Clipped-multiplier recipe for PECVD thickness with knob limits

PROBLEM

The thickness y of a model PECVD film is set by three knobs: deposition time t, RF power P and silane flow F. Flow is stated in sccm, standard cubic centimetres per minute. Within the knob limits the thickness is taken as linear in the knobs:

y = a + b_t t + b_P P + b_F F.

The offset a is taken to be the same in the last run and in the next one. The sensitivities are assumed parameters of the model:

b_t = 8 nm/s
b_P = 0.5 nm/W
b_F = 1.2 nm/sccm

Each knob has a preferred value, a lower and an upper limit, and a move scale s that sets how strongly a departure from the preferred value is penalised.

Time: preferred t0 = 60 s, limits 56 s to 66 s, scale s_t = 1 s
Power: preferred P0 = 300 W, limits 260 W to 330 W, scale s_P = 20 W
Flow: preferred F0 = 100 sccm, limits 85 sccm to 110 sccm, scale s_F = 10 sccm

The last run used the preferred recipe and gave 460 nm. The target for the next run is 500 nm. The cost of a recipe is

J = (t − t0)²/s_t² + (P − P0)²/s_P² + (F − F0)²/s_F².

(a) Which thicknesses can the next run reach?
(b) Which recipe meets the target at the least cost?
(c) By how much does the thickness miss the target if the limits are first ignored and the resulting recipe is then clipped to them?
(d) A second product has the same offset and sensitivities, and a target of 550 nm. Does a recipe within the limits exist for it?

SOLUTION

1. Result

Number the knobs by i. Let u_i be the setting, u0_i the preferred value, l_i ≤ h_i the finite limits, b_i the sensitivity of either sign or zero, and w_i > 0 the weight. Define

clip(x; l, h) = min(max(x, l), h).

The task is to minimise J = Σ w_i (u_i − u0_i)² subject to Σ b_i u_i = c and l_i ≤ u_i ≤ h_i. Set

C_min = Σ min(b_i l_i, b_i h_i),  C_max = Σ max(b_i l_i, b_i h_i).

A recipe that satisfies all constraints exists if and only if C_min ≤ c ≤ C_max. The recipe of least cost is then unique and has the form

u_i = clip(u0_i + μ b_i/w_i; l_i, h_i),

with one multiplier μ common to all knobs and chosen so that Σ b_i u_i = c. If several values of μ meet this condition, they all give the same recipe.

In the present problem w_i = 1/s_i² and c = (target thickness) − a. The cost J is then a pure number and μ has the unit nm⁻¹. The product μ b_i/w_i has the unit of knob i, as it must.

The answers, derived below, are:

(a) 390.0 nm to 535.0 nm.
(b) t = 61.625 s, P = 330 W, F = 110 sccm.
(c) The film is 6.70 nm too thin.
(d) No.

2. Proof

Necessity of the interval. For a setting within its limits, b_i u_i lies between min(b_i l_i, b_i h_i) and max(b_i l_i, b_i h_i). Summing over the knobs gives C_min ≤ Σ b_i u_i ≤ C_max, so a target c outside this interval cannot be met.

One knob at fixed μ. Consider

L(u, μ) = Σ w_i (u_i − u0_i)² − 2μ (Σ b_i u_i − c).

The part that contains u_i can be written as a complete square:

w_i (u_i − u0_i)² − 2μ b_i u_i = w_i (u_i − u0_i − μ b_i/w_i)² − μ² b_i²/w_i − 2μ b_i u0_i.

The last two terms do not depend on u_i. Since w_i > 0, the minimum over l_i ≤ u_i ≤ h_i lies at the point of this interval nearest to u0_i + μ b_i/w_i. That point is unique and equals clip(u0_i + μ b_i/w_i; l_i, h_i). Call the resulting recipe u(μ); it is the unique minimiser of L(u, μ) within the limits.

Existence of μ. Define

G(μ) = Σ b_i clip(u0_i + μ b_i/w_i; l_i, h_i).

Each term is continuous in μ. For b_i > 0 the clipped setting does not fall as μ grows, and neither does its product with b_i. For b_i < 0 the clipped setting does not rise, so its product with the negative b_i does not fall. For b_i = 0 the term is zero. Hence G is continuous and nondecreasing.

When μ is sufficiently large and positive, each knob with b_i ≠ 0 sits at the limit that makes b_i u_i largest, so G = C_max. When μ is sufficiently large and negative, G = C_min. By the intermediate value theorem, G(μ) = c has a solution for every c from C_min to C_max. This also proves that the interval condition is sufficient.

Optimality. Let G(μ) = c, and let v be any recipe that satisfies all constraints. The bracket multiplied by 2μ in L vanishes both for v and for u(μ), so

J(v) = L(v, μ) ≥ L(u(μ), μ) = J(u(μ)).

Equality requires v = u(μ), because the minimiser of L is unique. Thus u(μ) is the unique recipe of least cost. Two multipliers that both satisfy G(μ) = c must therefore give the same recipe, which completes the proof.

3. Formula for the multiplier

Let A be the set of knobs that follow u0_i + μ b_i/w_i without being clipped, and let B be the set of knobs held at limits ū_i. If A contains a knob with b_i ≠ 0, the condition G(μ) = c reads

Σ_A b_i u0_i + μ Σ_A b_i²/w_i + Σ_B b_i ū_i = c.

Solving for μ gives

μ = (c − Σ_A b_i u0_i − Σ_B b_i ū_i) / Σ_A (b_i²/w_i).

The sets A and B change at breakpoints, the values of μ at which a knob meets a limit. For b_i > 0 the upper limit is met at

μ_i = w_i (h_i − u0_i)/b_i.

Evaluating G at the breakpoints identifies the segment that contains c.

4. Calculation

Offset and required sum. The last run gives

a = 460 nm − (b_t t0 + b_P P0 + b_F F0) = -290.0 nm.

For the next run the required sum is

c = 500 nm − a = 790.0 nm.

(a) Reachable interval. All three sensitivities are positive, so C_min belongs to the three lower limits and C_max to the three upper limits:

C_min = 680.0 nm,  C_max = 825.0 nm.

Adding a gives thicknesses from 390.0 nm to 535.0 nm. The target of 500 nm lies inside this interval.

(b) Recipe of least cost. The preferred recipe lies within the limits and gives a sum below c. Since G is nondecreasing, μ must be positive. All knobs then move upward, and the upper limits supply the breakpoints:

Flow: μ_F = 0.08333 nm⁻¹
Power: μ_P = 0.1500 nm⁻¹
Time: μ_t = 0.7500 nm⁻¹

The corresponding sums are

G(μ_F) = 775.7 nm
G(μ_P) = 786.6 nm
G(μ_t) = 825.0 nm

The required c = 790.0 nm lies between the second and third sums. Flow and power are therefore at their upper limits, and time is free. With w_t = 1/s_t², the multiplier is

μ = (c − b_t t0 − b_P × 330 W − b_F × 110 sccm)/(b_t² s_t²)
= (13.0 nm)/(64.0 nm²)
= 0.2031 nm⁻¹.

The time setting follows:

t = t0 + μ b_t s_t² = 60 s + 1.625 s = 61.625 s.

The recipe is t = 61.625 s, P = 330 W and F = 110 sccm. Its cost is J = 5.89. Reaching the same target by time alone would need a move of 5.00 s and would cost 25.

(c) Clipping after an unlimited solution. If no limit is applied, all knobs belong to A and

μ = (40.0 nm)/(b_t² s_t² + b_P² s_P² + b_F² s_F²) = 0.1299 nm⁻¹.

This gives t = 61.04 s, P = 326.0 W and F = 115.6 sccm. Time and power respect their limits, while flow exceeds its upper limit. Clipping flow to 110 sccm without changing μ removes

b_F × (115.6 sccm − 110 sccm) = 6.70 nm

from the thickness. The film is too thin by this amount.

Holding flow at its limit and solving again for time and power gives P = 334.1 W, which now exceeds the power limit. The common multiplier must therefore be raised until G(μ) = c with both limits in force, as in part (b).

The thickness with clipped knobs bends away from the straight line of the unlimited solution when flow meets its limit, bends again when power does, and reaches the target at μ = 0.2031 nm⁻¹ instead of 0.1299 nm⁻¹. At the smaller of these two multipliers, the vertical gap between the curves is the miss of 6.70 nm. Both curves show y against the common multiplier μ, with the preferred values, move scales and sensitivities of the problem held fixed.

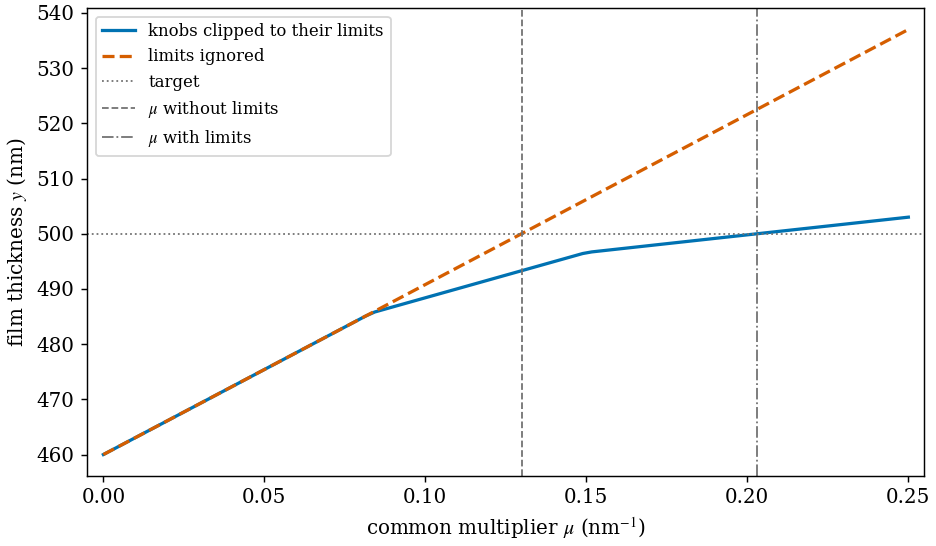

(d) Second product. The required thickness of 550 nm exceeds the upper end of the reachable interval. No recipe within the limits exists. With all three knobs at their upper limits the film is still 15.0 nm too thin.

5. Checks

Thickness. The recipe of part (b) gives

y = a + b_t t + b_P P + b_F F = 500.0 nm,

which is the target.

Optimality without a multiplier. Use the target condition to eliminate time:

t = (c − b_P P − b_F F)/b_t.

The cost becomes a function K(P, F). It is a sum of squares of linear expressions and is therefore convex. Its slopes are

∂K/∂P = 2(P − P0)/s_P² − 2(b_P/b_t)(t − t0)/s_t²,
∂K/∂F = 2(F − F0)/s_F² − 2(b_F/b_t)(t − t0)/s_t².

At the recipe of part (b) they equal −0.0531 W⁻¹ and −0.287 sccm⁻¹. Both are negative. From the two upper limits, power and flow can only be lowered or kept, so the first-order change of K is not negative. A convex function lies on or above its tangent plane, and hence no permitted recipe costs less.

Meaning of the multiplier. While time alone is free, raising the target by δ lengthens the deposition by δ/b_t. The cost then changes by

ΔJ = 2(t − t0)δ/(b_t s_t²) + δ²/(b_t² s_t²) = 2μδ + δ²/(b_t² s_t²).

The marginal cost of thickness is therefore 2μ = 0.406 nm⁻¹ at the target of part (b).